**Magnetisation curve with bilinear and biquadratic coupling**

**Premises and conventions**

Two ferromagnetic layers of equal thickness t and equal saturation magnetisation M are separated by a nonmagnetic spacer. The model rests on these premises.

1. Each layer is uniformly magnetised, along the unit vectors u₁ and u₂. Both vectors lie in the film plane.
2. The layers are isotropic in the plane: there is no in-plane anisotropy energy and no in-plane demagnetising energy.
3. The coupling energy per unit area depends on the angle θ between u₁ and u₂, with 0 ≤ θ ≤ π:

 E_c = J₁ cos θ + J₂ cos² θ, with J₁ ≥ 0 and J₂ ≥ 0, not both zero.

4. A field of magnitude H > 0 is applied in the plane, and the stack takes the state of lowest energy. Thermal fluctuations are left out.

With this sign convention, positive J₁ favours antiparallel layers, because cos θ is lowest at θ = π. Positive J₂ favours perpendicular layers, because cos² θ is lowest at θ = π/2. 

The reduced magnetisation is the moment of the stack along the field divided by its saturated value. The abbreviation

h = μ₀ M t H

has the unit of energy per area, as J₁ and J₂ do.

**Step 1: the net moment lies along the field**

The total energy per area is

E = J₁ cos θ + J₂ cos² θ − h e·(u₁ + u₂),

where e is the unit vector along the field. The length of the vector sum follows from

|u₁ + u₂|² = 2 + 2 cos θ = 4 cos²(θ/2).

Define m = cos(θ/2). Since θ/2 lies between 0 and π/2, m runs from 0 to 1, and each m belongs to one θ. If the vector sum makes an angle ψ with the field, the Zeeman energy is −2hm cos ψ.

The coupling energy does not depend on ψ. At fixed m > 0 the total energy is therefore lowest at ψ = 0, where the net moment points along the field. At m = 0 the Zeeman energy vanishes for every orientation. In both cases the lowest energy at fixed m contains the Zeeman term −2hm.

For ψ = 0 the two magnetisations stand at +θ/2 and −θ/2 from the field. This is the scissored state. Its moment along the field is 2m in units of one layer's moment, and the saturated value is 2, so m is the reduced magnetisation.

**Step 2: the energy as a function of m**

The double-angle formula gives cos θ = 2m² − 1. Hence

E(m) = J₁(2m² − 1) + J₂(2m² − 1)² − 2hm.

Its derivative is

dE/dm = 4J₁m + 8J₂m(2m² − 1) − 2h = 2[f(m) − h],

with

f(m) = 2m(J₁ − 2J₂ + 4J₂m²).

A minimum in the interior, 0 < m < 1, must satisfy f(m) = h, which reads

**μ₀ M t H = 2m(J₁ − 2J₂ + 4J₂m²).**

It remains to show which root is the minimum and at which field the scissored state ends.

**Step 3: the minimum is unique**

*Case A: J₁ ≥ 2J₂.* Here f(0) = 0, and

df/dm = 2(J₁ − 2J₂) + 24J₂m².

If J₂ = 0, then J₁ > 0 and the derivative equals 2J₁ > 0. If J₂ > 0, the derivative is positive for every m > 0. Thus f rises strictly from 0 to f(1).

*Case B: J₁ < 2J₂.* Here J₂ > 0, and one can define

m₀² = (2J₂ − J₁)/(4J₂), so that f(m) = 8J₂m(m² − m₀²).

Since J₁ ≥ 0, m₀² is at most 1/2. Between 0 and m₀ the function f is nowhere positive. Above m₀ both m and m² − m₀² are positive and increasing, so f rises strictly from 0 to f(1).

In both cases, for 0 < h < f(1), the difference f(m) − h is negative below one value of m and positive above it. The energy falls up to this value and rises beyond it, so this root is the global minimum. In case B it lies above m₀.

For h ≥ f(1), the difference is negative for all m < 1. The energy then falls all the way to m = 1, and the layers are parallel. The saturation field is therefore given by h = f(1):

**H_s = 2(J₁ + 2J₂)/(μ₀ M t).**

The reduced magnetisation reaches 1 continuously at H_s. The second derivative of the energy at θ = 0 confirms the threshold. With ψ = 0,

d²E/dθ² at θ = 0 is h/2 − J₁ − 2J₂,

which changes sign from negative to positive at the same field.

**Step 4: the limit of zero field**

As H falls to zero, the root of f(m) = h tends to the following value.

- Case A: m → 0, the antiparallel state.
- Case B: m → m₀ = √[(2J₂ − J₁)/(4J₂)], a scissored state with a remanent moment.

In case B the angle between the layers follows from cos θ₀ = 2m₀² − 1:

cos θ₀ = −J₁/(2J₂).

For J₁ = 0 this gives θ₀ = π/2. As J₁ rises to 2J₂, θ₀ rises to π and the remanence vanishes.

**Step 5: obtaining both couplings from the curve**

For 0 < H < H_s, division of the magnetisation law by 2m gives

μ₀ M t H/(2m) = (J₁ − 2J₂) + 4J₂m².

Plotted against m², the left side is a straight line. If its intercept is a and its slope is b, then

J₂ = b/4 and J₁ = a + b/2.

The area between the curve and saturation gives a second relation. Let m_r be the limit of m at zero field. Integration by parts, whose boundary terms vanish because H = 0 at one end and m = 1 at the other, yields

μ₀ M t ∫₀^{H_s} (1 − m) dH = ∫_{m_r}^{1} f(m) dm.

In case A, m_r = 0 and the integral is (J₁ − 2J₂) + 2J₂ = J₁. The biquadratic term changes the shape of the curve but leaves this area unchanged. In case B, m_r = m₀ and the integral is

2J₂(1 − m₀²)² = (J₁ + 2J₂)²/(8J₂).

At J₁ = 2J₂ both expressions equal 2J₂, so the two cases join.

**Numerical illustration: an Fe/Cr/Fe model stack**

Take two Fe layers, each 5 nm thick, on either side of a Cr spacer. The spin moment of bcc Fe is 2.13 μ_B per atom (compiled value, M. Ekholm 2018). The model takes this as the whole moment and uses an assumed volume of 0.012 nm³ per atom. The magnetisation is then

M = 1.65 × 10⁶ A/m.

The assumed coupling constants are J₁ = 0.2 mJ/m² and J₂ = 0.3 mJ/m². The results below belong to this model stack.

Since J₁ < 2J₂, case B applies. The zero-field limit is

m₀ = 0.577, θ₀ = 109.5°.

The saturation field, expressed as a flux density, is

μ₀H_s = 2(J₁ + 2J₂)/(M t) = 194 mT.

Solving the cubic f(m) = h for m between m₀ and 1 gives the points between the two ends of the curve:

| H/H_s | μ₀H (mT) | m | θ (degrees) |
|---|---|---|---|
| 0 (limit) | 0 | 0.577 | 109.5 |
| 1/4 | 48.6 | 0.746 | 83.5 |
| 1/2 | 97.2 | 0.851 | 63.3 |
| 3/4 | 146 | 0.932 | 42.3 |
| 1 | 194 | 1 | 0 |

With the same J₁ but J₂ = 0, the stack would start from m = 0 and saturate at 48.6 mT. The biquadratic term thus raises the saturation field by the factor (J₁ + 2J₂)/J₁ = 4 and gives the stack a remanent moment.

The magnetisation curve for J₂ = 0.3 mJ/m² is compared with the one for J₂ = 0, both at J₁ = 0.2 mJ/m² and t = 5 nm. Without the biquadratic term, m rises from zero along a straight line that ends abruptly at saturation. With it, the curve starts at m₀ and flattens as the field grows, so it lies above the straight line at low field, crosses it and saturates much later.

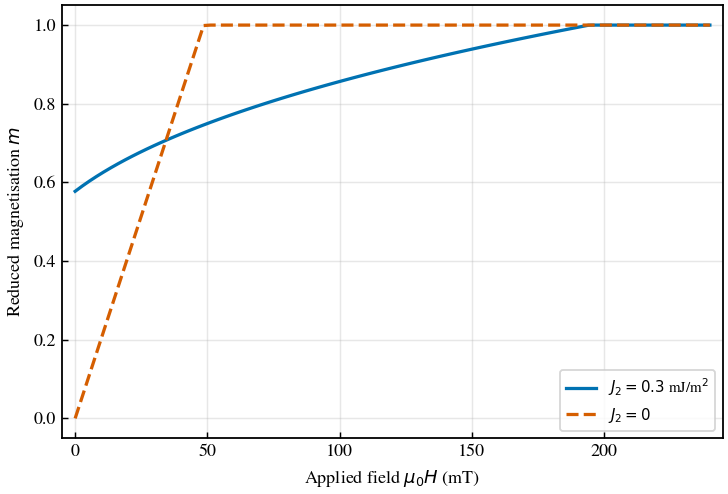

